\section*{Force constants at a non-stationary reference geometry}

Where the energy gradient does not vanish, the second derivatives of a potential surface do not transform as a tensor, and the Cartesian Hessian no longer annihilates every rigid rotation. Removing the gradient defines a new surface, which depends on the coordinates in which it is removed. These effects are given below, through fourth order for valence and Simons--Parr--Finlan (SPF) coordinates, and are compared with the effect of moving to the minimum of the surface itself.

\subsection*{Premises and conventions}

\textbf{P1.} Nuclei of masses $m_A$ move on a smooth potential $V(x)$, where $x$ collects the Cartesian position vectors $\mathbf{x}_A$. Rigid translations, rotations and reflections leave $V$ unchanged. The reference geometry $x^0$ has no coincident nuclei and need not be a stationary point.

\textbf{P2.} Near $x^0$ the potential is a smooth function of a complete set of internal coordinates $q_i(x)$. These are smooth, vanish at $x^0$, are unchanged by translations and rotations, and have linearly independent gradients. A linear polyatomic molecule is treated in a plane containing its axis, where signed bending angles are such coordinates; axial symmetry supplies the perpendicular plane.

\textbf{P3.} The matrix $F$ defined below is positive definite. Orders in the gradient $g$ are counted with $F$ and all higher derivatives with respect to $q$ held fixed.

Force constants are plain derivatives at $x^0$, without factorials:
\begin{equation}
g_i=\frac{\partial V}{\partial q_i},\qquad
F_{ij}=\frac{\partial^2V}{\partial q_i\partial q_j},\qquad
f_{ijk}=\frac{\partial^3V}{\partial q_i\partial q_j\partial q_k}.
\end{equation}
The force is $-g$. With Greek indices for the Cartesian components, and again at $x^0$,
\begin{equation}
H_{\alpha\beta}=\frac{\partial^2V}{\partial x_\alpha\partial x_\beta},\qquad
B_{i\alpha}=\frac{\partial q_i}{\partial x_\alpha},\qquad
C^{(i)}_{\alpha\beta}=\frac{\partial^2q_i}{\partial x_\alpha\partial x_\beta}.
\end{equation}
The Cartesian gradient on atom $A$ is $\boldsymbol{\gamma}_A$, the diagonal mass matrix is $M$, and $G=BM^{-1}B^{T}$. The \emph{roots} of a surface are the eigenvalues $\lambda=\omega^2$ of $M^{-1}H$, and the corresponding wavenumbers are $\tilde\nu=\sqrt{\lambda}/(2\pi c)$.

For a bond of length $r$ and reference length $R$, the valence and SPF coordinates are
\begin{equation}\label{eq:coords}
\Delta=r-R,\qquad \rho=\frac{r-R}{r}.
\end{equation}
The valence set consists of bond displacements $\Delta$ and angle displacements. The SPF set replaces each $\Delta$ by $\rho$ and keeps the angles. The successive derivatives of $V$ along one bond are written $g$, $f_{rr}$, $f_{rrr}$, $f_{rrrr}$.

\subsection*{Statement}

\textbf{1. Transformation of the Hessian.} The Cartesian Hessian is
\begin{equation}\label{eq:H}
H=B^{T}FB+\sum_i g_i\,C^{(i)}.
\end{equation}
Let $s_a$ be a second set satisfying P2, with $J_{ia}=\partial q_i/\partial s_a$ and $T^{(i)}_{ab}=\partial^2q_i/\partial s_a\partial s_b$ at the reference. The gradient and quadratic constants in that set are
\begin{equation}\label{eq:Fs}
g^{s}=J^{T}g,\qquad F^{s}=J^{T}FJ+\sum_i g_i\,T^{(i)}.
\end{equation}

\textbf{2. Rotational roots.} Translations have zero roots for any $g$. For a rotation about the unit vector $\mathbf{n}$, with $H_{AA'}$ the $3\times3$ block of atoms $A$ and $A'$,
\begin{equation}\label{eq:rot}
\sum_{A'}H_{AA'}\,(\mathbf{n}\times\mathbf{x}^0_{A'})=\mathbf{n}\times\boldsymbol{\gamma}_A .
\end{equation}
A diatomic molecule of reduced mass $\mu$, and a linear molecule with bond lengths $R_i$ and moment of inertia $I$, have the doubly degenerate rotational roots
\begin{equation}\label{eq:lrot}
\lambda_{\rm rot}=\frac{g}{\mu R}\quad\text{(diatomic)},\qquad
\lambda_{\rm rot}=\frac{1}{I}\sum_i g_iR_i+O(g^2)\quad\text{(linear)}.
\end{equation}

\textbf{3. Dropping the gradient.} Setting $g$ to zero while keeping all higher derivatives with respect to $q$ is equivalent to replacing $V$ by the shifted surface
\begin{equation}\label{eq:shift}
\tilde V^{q}(x)=V(x)-\sum_i g_i\,q_i(x).
\end{equation}
This surface has a minimum at $x^0$. Its rotational roots vanish, and its vibrational roots are the eigenvalues of $GF$.

\textbf{4. Valence versus SPF shift.} The surface $\tilde V^{r}$ shifted in the valence set has the constants $f_{rr}$, $f_{rrr}$, $f_{rrrr}$ of $V$. The surface $\tilde V^{\rho}$ shifted in the SPF set has, with respect to the same bond length $r$, the constants
\begin{equation}\label{eq:spf}
\tilde f_{rr}=f_{rr}+\frac{2g}{R},\qquad
\tilde f_{rrr}=f_{rrr}-\frac{6g}{R^2},\qquad
\tilde f_{rrrr}=f_{rrrr}+\frac{24g}{R^3}.
\end{equation}
All mixed and all angular valence constants of the two surfaces coincide.

\textbf{5. The minimum of the surface itself.} For small $g$, the surface $V$ has a minimum displaced by $\delta q$ from the reference, and
\begin{equation}\label{eq:min}
\delta q=-F^{-1}g+O(g^2),\qquad
F^{\rm min}_{ij}=F_{ij}+\sum_k f_{ijk}\,\delta q_k+O(g^2).
\end{equation}
For a diatomic molecule, with $a=-f_{rrr}/(3f_{rr})$ and $\omega=\sqrt{f_{rr}/\mu}$, the frequency at that minimum is $\omega+\delta\omega$, where
\begin{equation}\label{eq:dw}
\frac{\delta\omega}{\omega}=-\frac32\,a\,\delta r+O(g^2),\qquad
\delta r=-\frac{g}{f_{rr}}+O(g^2).
\end{equation}
The SPF shift changes the same frequency by $\delta\omega/\omega=-\delta r/R+O(g^2)$.

\subsection*{Proof}

\subsubsection*{1. The chain rule}

By P2, $V$ depends on $x$ through $q(x)$, so that throughout a neighbourhood of the reference
\begin{equation}
\frac{\partial V}{\partial x_\alpha}=\sum_i\frac{\partial V}{\partial q_i}\,\frac{\partial q_i}{\partial x_\alpha}.
\end{equation}
Both factors of each term depend on $x$. A second differentiation therefore gives two sums:
\begin{equation}
\frac{\partial^2V}{\partial x_\alpha\partial x_\beta}
=\sum_{ij}\frac{\partial q_i}{\partial x_\alpha}\,\frac{\partial^2V}{\partial q_i\partial q_j}\,\frac{\partial q_j}{\partial x_\beta}
+\sum_i\frac{\partial V}{\partial q_i}\,\frac{\partial^2q_i}{\partial x_\alpha\partial x_\beta}.
\end{equation}
At $x^0$ this is \eqref{eq:H}. Neither step uses the Cartesian character of $x$, and the same two steps with $s$ in place of $x$ give \eqref{eq:Fs}. The term $J^{T}FJ$ is the transformation law of a tensor. The remaining term is of first order in $g$, and it vanishes if $g=0$ or if the two sets are related linearly.

\subsubsection*{2. Rigid motions}

A translation leaves the gradient on every atom unchanged. Differentiating this statement with respect to the translation vector gives $\sum_{A'}H_{AA'}=0$, so translations are null vectors of $H$.

For a rotation matrix $Q$ applied to all atoms, P1 reads $V(Qx)=V(x)$. Differentiation with respect to $\mathbf{x}_A$ and the orthogonality of $Q$ give
\begin{equation}
(\nabla_AV)(Qx)=Q\,(\nabla_AV)(x).
\end{equation}
For a small angle $\chi$ about $\mathbf{n}$, any vector transforms as $Q\mathbf{v}=\mathbf{v}+\chi\,\mathbf{n}\times\mathbf{v}+O(\chi^2)$. Equating the terms linear in $\chi$ at $x^0$ yields \eqref{eq:rot}. The rotational displacement $t$, with components $\mathbf{t}_A=\mathbf{n}\times\mathbf{x}^0_A$, is thus a null vector of $H$ precisely when $\mathbf{n}\times\boldsymbol{\gamma}_A=0$ for every atom.

For a diatomic molecule, let $\mathbf{d}=\mathbf{x}_2-\mathbf{x}_1$, $r=|\mathbf{d}|$ and $\mathbf{e}=\mathbf{d}/r$. Then $\partial r/\partial\mathbf{d}=\mathbf{e}$, and differentiating $\mathbf{d}/r$ gives $\partial^2r/\partial\mathbf{d}\,\partial\mathbf{d}=(1-\mathbf{e}\mathbf{e}^{T})/r$. The Hessian with respect to $\mathbf{d}$ is, by \eqref{eq:H},
\begin{equation}
H_d=f_{rr}\,\mathbf{e}\mathbf{e}^{T}+\frac{g}{R}\,(1-\mathbf{e}\mathbf{e}^{T}).
\end{equation}
The centre of mass separates, and $\mathbf{d}$ carries the mass $\mu$. The root along $\mathbf{e}$ is $f_{rr}/\mu$, and the two roots perpendicular to $\mathbf{e}$ are $g/(\mu R)$. The rotational wavenumber is real for $g>0$ and imaginary for $g<0$.

For a linear molecule, put the origin at the centre of mass and the atoms at positions $z_A$ on the axis. Reflection in planes containing the axis shows that each $\boldsymbol{\gamma}_A$ is axial, with component $\gamma_A$, and that $H$ splits into one axial block and two transverse blocks. The latter are equal by axial symmetry. Take $\mathbf{n}$ perpendicular to the axis. Multiplying \eqref{eq:rot} by $\mathbf{t}_A$ and summing over atoms gives
\begin{equation}\label{eq:virial}
t^{T}Ht=\sum_A z_A\gamma_A=\sum_i g_iR_i,\qquad
t^{T}Mt=\sum_A m_Az_A^2=I .
\end{equation}
The second equality holds because both sums are the derivative of $V$ with respect to $\eta$ under the scaling $x=(1+\eta)x^0$, which keeps the molecule straight and lengthens bond $i$ by $\eta R_i$.

By P2 and P3, the null vectors of $B^{T}FB$ in one transverse block are one translation and the rotation $t$. The translation is also a null vector of $H$, and it is removed by keeping the centre of mass fixed. Zero is then a simple root of $B^{T}FB$, with eigenvector $t$. First-order perturbation theory in the second term of \eqref{eq:H} gives the root $t^{T}Ht/t^{T}Mt+O(g^2)$, and \eqref{eq:virial} turns this into the second formula of \eqref{eq:lrot}. With $I=\mu R^2$ its leading term reduces to the first.

\subsubsection*{3. The shifted surface}

The term subtracted in \eqref{eq:shift} is linear in $q$. It cancels the first derivatives with respect to $q$ and contributes nothing to any higher one. The Taylor series of $\tilde V^{q}$ in $q$ is therefore that of $V$ with the linear term deleted, and by P3 the reference is a minimum. Since the $q_i$ are unchanged by translations and rotations, so is $\tilde V^{q}$.

Applied to $\tilde V^{q}$, equation \eqref{eq:H} gives the Cartesian Hessian $B^{T}FB$. Every rigid displacement $t$ obeys $Bt=0$ and so has a zero root. The matrix products $XY$ and $YX$ have the same nonzero eigenvalues. With $X=M^{-1}B^{T}F$ and $Y=B$, the nonzero roots are those of $YX=GF$, which completes statement 3.

The same construction in the set $s$ subtracts $\sum_a g^s_as_a$. Using $g^s=J^{T}g$ and expanding $q_i$ in powers of $s$,
\begin{equation}\label{eq:diff}
\tilde V^{s}-\tilde V^{q}=\sum_i g_i\Bigl(q_i-\sum_aJ_{ia}s_a\Bigr)
=\frac12\sum_i g_i\,s^{T}T^{(i)}s+O(s^3).
\end{equation}
The two shifted surfaces are thus different functions of the geometry whenever the middle expression is not identically zero.

The vibrational roots of $\tilde V^{s}$ are the eigenvalues of $G^{s}F^{s}$. The chain rule gives $B=JB^{s}$, where $B^s$ is the $B$ matrix of the set $s$, and hence $G^{s}=J^{-1}G\,(J^{-1})^{T}$. Together with \eqref{eq:Fs},
\begin{equation}
G^{s}F^{s}=J^{-1}\,G\Bigl[F+(J^{-1})^{T}\sum_i g_iT^{(i)}\,J^{-1}\Bigr]J .
\end{equation}
At $g=0$ this is a similarity transform of $GF$, and the harmonic frequencies are the same in every set of internal coordinates. At $g\neq0$ the choice of $s$ acts as a change of $F$ by the second term in the bracket.

\subsubsection*{4. Valence and SPF constants through fourth order}

Inverting \eqref{eq:coords} gives $\Delta=R\rho/(1-\rho)$. Through fourth order in $\rho$,
\begin{equation}
\begin{aligned}
\Delta&=R(\rho+\rho^2+\rho^3+\rho^4), &\quad \Delta^2&=R^2(\rho^2+2\rho^3+3\rho^4),\\
\Delta^3&=R^3(\rho^3+3\rho^4), &\quad \Delta^4&=R^4\rho^4 .
\end{aligned}
\end{equation}
Insert these in $g\Delta+f_{rr}\Delta^2/2+f_{rrr}\Delta^3/6+f_{rrrr}\Delta^4/24$ and multiply the coefficient of $\rho^n$ by $n!$. The SPF derivatives of $V$ along the bond follow:
\begin{equation}\label{eq:lah}
\begin{aligned}
g_\rho&=Rg,\\
f_{\rho\rho}&=R^2f_{rr}+2Rg,\\
f_{\rho\rho\rho}&=R^3f_{rrr}+6R^2f_{rr}+6Rg,\\
f_{\rho\rho\rho\rho}&=R^4f_{rrrr}+12R^3f_{rrr}+36R^2f_{rr}+24Rg .
\end{aligned}
\end{equation}
Transforming first and then dropping $g_\rho$ keeps the last three lines as they stand; these are the SPF constants of $\tilde V^{\rho}$. Dropping $g$ first and then transforming gives the same lines with $g=0$; these are the SPF constants of $\tilde V^{r}$. The two orders of operation differ by $n!\,Rg$ in the constant of order $n$.

To compare the surfaces in valence coordinates, use \eqref{eq:diff}. The angles are common to both sets and cancel, while each bond contributes $g(\Delta-R\rho)$ with $\rho=\Delta/(R+\Delta)$:
\begin{equation}\label{eq:series}
\tilde V^{\rho}-\tilde V^{r}=\sum_i\frac{g_i\Delta_i^2}{R_i+\Delta_i}
=\sum_i g_i\sum_{n\ge2}\frac{(-1)^n\Delta_i^n}{R_i^{\,n-1}} .
\end{equation}
Here $i$ runs over bonds, and the geometric series converges for $|\Delta_i|<R_i$. The derivative of order $n\ge2$ along one bond is $(-1)^n\,n!\,g/R^{n-1}$, which gives \eqref{eq:spf} for $n=2,3,4$. Each term of \eqref{eq:series} contains a single bond length and no angle, so all mixed and angular derivatives of the difference vanish.

\subsubsection*{5. Moving to the minimum}

The stationarity condition for $V$ is
\begin{equation}
0=g_i+\sum_jF_{ij}\,\delta q_j+O(\delta q^2).
\end{equation}
Since $F$ is invertible, the implicit function theorem gives a unique solution near the reference for small $g$. It depends smoothly on $g$, and its leading term is $-F^{-1}g$. The second derivatives remain positive definite by continuity, so the point is a minimum. Expanding them about the reference to first order in $\delta q$ completes \eqref{eq:min}.

For a diatomic molecule the curvature changes by $f_{rrr}\,\delta r$ at first order. The frequency is proportional to the square root of the curvature, and $\mu$ does not depend on $r$. Hence
\begin{equation}
\frac{\delta\omega}{\omega}=\frac{f_{rrr}}{2f_{rr}}\,\delta r+O(g^2),
\end{equation}
which is \eqref{eq:dw} by the definition of $a$. For a Morse function with its minimum at $R$, with or without an added term $g\Delta$, this $a$ is the range parameter, because with $y=(1-e^{-a\Delta})/a$
\begin{equation}\label{eq:morse}
\tfrac12ky^2=\tfrac12k\bigl(\Delta^2-a\Delta^3+\tfrac{7}{12}a^2\Delta^4+\dots\bigr),
\end{equation}
so that $f_{rr}=k$, $f_{rrr}=-3ak$ and $f_{rrrr}=7a^2k$.

The shifts and the move to the minimum can now be put in one form. For a diatomic coordinate $s(r)$, the shift \eqref{eq:shift} is $-g\,s(r)/s'(R)$, with primes denoting derivatives with respect to $r$. The curvature of the shifted surface at $R$ is
\begin{equation}\label{eq:kappa}
f_{rr}+\kappa g,\qquad \kappa=-\frac{s''(R)}{s'(R)} .
\end{equation}
The valence coordinate has $\kappa=0$. The SPF coordinate has $s'(R)=1/R$ and $s''(R)=-2/R^2$, so $\kappa=2/R$. Substituting $g=-f_{rr}\,\delta r+O(g^2)$ gives $\delta\omega/\omega=-\kappa\,\delta r/2+O(g^2)$, which for the SPF coordinate is the last assertion of statement 5. At the minimum the curvature is $f_{rr}+3ag+O(g^2)$, the value of \eqref{eq:kappa} for $\kappa=3a$. To first order, moving to the minimum therefore changes the frequency $3aR/2$ times as much as the SPF shift does.

\subsubsection*{6. Consequence for an approximate surface}

Let a diatomic surface be $V=V_*+\varepsilon W$, where $V_*$ is a target surface with its minimum at $R$ and $\varepsilon W$ is a smooth error. Then $g=\varepsilon W'(R)$ and $f_{rr}=V_*''(R)+\varepsilon W''(R)$. By \eqref{eq:kappa}, the errors in the curvature are
\begin{equation}
\varepsilon\,(W''+\kappa W')\quad\text{(shift)},\qquad
\varepsilon\,(W''+3aW')+O(\varepsilon^2)\quad\text{(minimum)},
\end{equation}
with the derivatives taken at $R$. Working at the target geometry thus replaces the coefficient $3a$ of the error slope by the coefficient $\kappa$ of the chosen coordinate. If $W$ is a linear function of $s$, the shift in $s$ cancels $\varepsilon W$ up to a constant and restores every force constant of $V_*$. The valence shift does this for an error linear in $r$, and the SPF shift does it for an error proportional to $1/r$, since $\rho=1-R/r$.

\subsection*{Illustration: a model quartic field for N$_2$O}

The model is a straight chain N--N--O with masses $m_1=m_2=14.003$ amu and $m_3=15.995$ amu. Bond 1 joins the nitrogen atoms, bond 2 joins nitrogen and oxygen, and $\theta$ is the signed deviation from linearity in radians. The assumed potential is
\begin{equation}\label{eq:model}
V=\sum_{i=1}^{2}\bigl(g_i\Delta_i+\tfrac12k_iy_i^2\bigr)+k_{12}\,y_1y_2+\tfrac12k_\theta\theta^2,\qquad
y_i=\frac{1-e^{-a\Delta_i}}{a}.
\end{equation}
The assumed reference lengths are $R_1=1.1$~\AA{} and $R_2=1.2$~\AA. The assumed constants are $k_1=110$, $k_2=75$ and $k_{12}=6$ eV\,\AA$^{-2}$, $k_\theta=4$ eV and $a=2.5$~\AA$^{-1}$. The assumed residual gradients are $g_1=3$ and $g_2=1$ eV\,\AA$^{-1}$. All results below belong to this model.

\paragraph{Force constants.} The diagonal valence constants follow from \eqref{eq:morse} and \eqref{eq:spf}, and the SPF constants from \eqref{eq:lah}. In the table, derivatives of order $n$ with respect to $r$ are in eV\,\AA$^{-n}$, and those with respect to $\rho$ are in eV.

\begin{center}
\begin{tabular}{ccrrrr}
\hline
Bond & $n$ & $\partial_r^n\tilde V^{r}$ & $\partial_r^n\tilde V^{\rho}$ & $\partial_\rho^n\tilde V^{r}$ & $\partial_\rho^n\tilde V^{\rho}$\\
\hline
1 & 2 & $110.0$ & $115.5$ & $133.1$ & $139.7$\\
1 & 3 & $-825.0$ & $-839.9$ & $-299.5$ & $-279.7$\\
1 & 4 & $4812.5$ & $4866.6$ & $-1339.3$ & $-1260.1$\\
2 & 2 & $75.0$ & $76.7$ & $108.0$ & $110.4$\\
2 & 3 & $-562.5$ & $-566.7$ & $-324.0$ & $-316.8$\\
2 & 4 & $3281.2$ & $3295.1$ & $-972.0$ & $-943.2$\\
\hline
\end{tabular}
\end{center}

The remaining nonzero valence constants through fourth order are common to both surfaces: $F_{12}=k_{12}$, $F_{\theta\theta}=k_\theta$, $f_{112}=f_{122}=-ak_{12}$ and $f_{1112}=f_{1122}=f_{1222}=a^2k_{12}$. For bond 1, the SPF shift raises the magnitudes of the quadratic, cubic and quartic valence constants by 5.0, 1.8 and 1.1 per cent.

\paragraph{Roots.} For axial motion each $\Delta_i$ is the difference of two atomic displacements, so
\begin{equation}
G^{\parallel}=\begin{pmatrix}1/m_1+1/m_2&-1/m_2\\-1/m_2&1/m_2+1/m_3\end{pmatrix}.
\end{equation}
With $F^{\parallel}$ the stretching block of $F$, the two stretching roots are
\begin{equation}\label{eq:quad}
\lambda_\pm=\frac{\tau}{2}\pm\sqrt{\frac{\tau^2}{4}-D},\qquad
\tau=\operatorname{tr}(G^{\parallel}F^{\parallel}),\quad D=\det(G^{\parallel}F^{\parallel}).
\end{equation}
The axial blocks of the $C^{(i)}$ of the bonds vanish, so $V$ and $\tilde V^{r}$ have the same stretching roots.

Transverse displacements $u_A$ tilt bond $i$ by $\phi_i=(u_{i+1}-u_i)/R_i$ and lengthen it by $R_i\phi_i^2/2$, each to leading order, while $\theta=\phi_2-\phi_1$. The quadratic part of \eqref{eq:model} is then $\frac12k_\theta(\phi_2-\phi_1)^2+\frac12\sum_ig_iR_i\phi_i^2$. In the variables $\phi_i$ the potential and kinetic matrices are
\begin{equation}
K=\begin{pmatrix}k_\theta+g_1R_1&-k_\theta\\-k_\theta&k_\theta+g_2R_2\end{pmatrix},\qquad
G^{\perp}_{ij}=\frac{G^{\parallel}_{ij}}{R_iR_j}.
\end{equation}
Equation \eqref{eq:quad} with $G^{\perp}K$ in place of $G^{\parallel}F^{\parallel}$ gives the bending and rotational roots. On either shifted surface the terms $g_iR_i$ are absent, and these roots become $k_\theta(G^\perp_{11}+G^\perp_{22}-2G^\perp_{12})$ and zero. The same holds at the minimum of $V$, with the bond lengths of that minimum.

\paragraph{The minimum.} Since $dy_i/d\Delta_i=1-ay_i$, the stationarity conditions are $\theta=0$ and
\begin{equation}
g_i+(k_iy_i+k_{12}y_j)(1-ay_i)=0,\qquad j\neq i .
\end{equation}
Their solution near the reference has $\Delta_1=-0.0243$~\AA{} and $\Delta_2=-0.0108$~\AA; the first-order values from \eqref{eq:min} are $-0.0267$ and $-0.0112$~\AA. Differentiating once more and using stationarity gives
\begin{equation}
F^{\rm min}_{ii}=k_i(1-ay_i)^2+ag_i,\qquad F^{\rm min}_{12}=k_{12}(1-ay_1)(1-ay_2).
\end{equation}
The diagonal elements are 131.7 and 81.7 eV\,\AA$^{-2}$, against 132.2 and 81.7 eV\,\AA$^{-2}$ from \eqref{eq:min}.

\paragraph{Wavenumbers.} The four treatments give the following values in cm$^{-1}$. The bending and rotational entries are doubly degenerate.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Surface and geometry & Upper stretch & Lower stretch & Bend & Rotation\\
\hline
$V$, reference & 2258 & 1293 & 674 & 170\\
$\tilde V^{r}$, reference & 2258 & 1293 & 589 & 0\\
$\tilde V^{\rho}$, reference & 2308 & 1310 & 589 & 0\\
$V$, minimum & 2445 & 1364 & 599 & 0\\
\hline
\end{tabular}
\end{center}

With $I=39.65$ amu\,\AA$^2$, the first-order formula \eqref{eq:lrot} gives a rotational wavenumber of 176 cm$^{-1}$, against 170 cm$^{-1}$ from the full transverse block. The gradient term in \eqref{eq:H} also raises the bending wavenumber, by 85 cm$^{-1}$ over its value on either shifted surface.

Relative to the valence shift, the SPF shift raises the upper stretching wavenumber by 50 cm$^{-1}$, and the move to the minimum raises it by 186 cm$^{-1}$. The ratio of these increments is 3.8; the first-order ratio $3aR/2$ for bond 1 taken as a diatomic molecule is 4.1.

The upper stretching wavenumber is plotted against the residual gradient $g_1$, with $g_2=1$ eV\,\AA$^{-1}$ and all other parameters of the model held fixed. At the reference, $V$ and $\tilde V^{r}$ share one value that does not depend on $g_1$. The SPF shift and the move to the minimum both raise the wavenumber almost linearly with $g_1$, the latter several times as steeply.

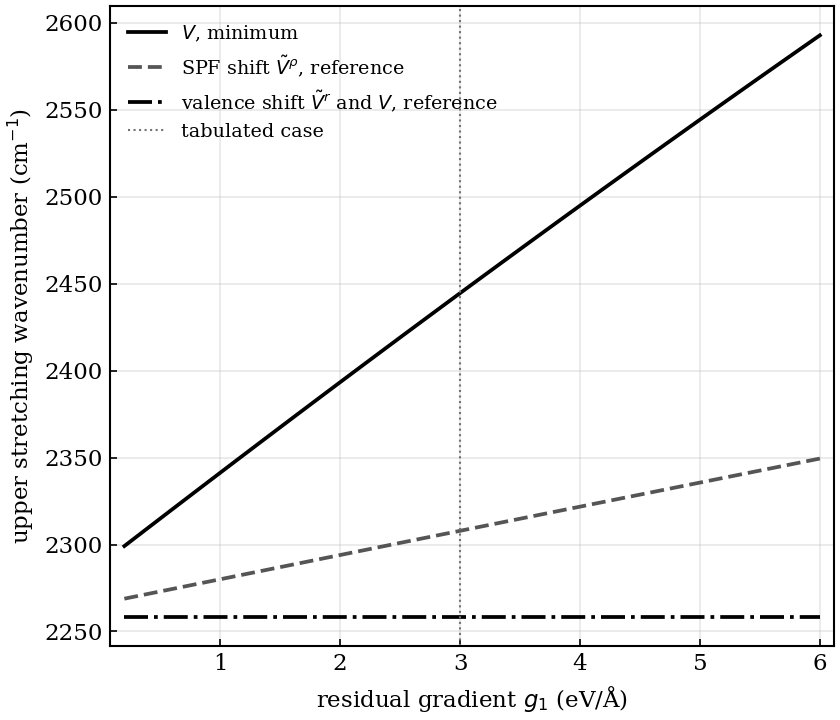

The same $V$ equals $\tilde V^{r}$ plus a term linear in the $\Delta_i$, and also equals $\tilde V^{\rho}$ plus a term linear in the $\rho_i$. Each shifted field is therefore the target field for one form of the error, and the choice between them requires a premise about that error in addition to $V$ and the reference geometry.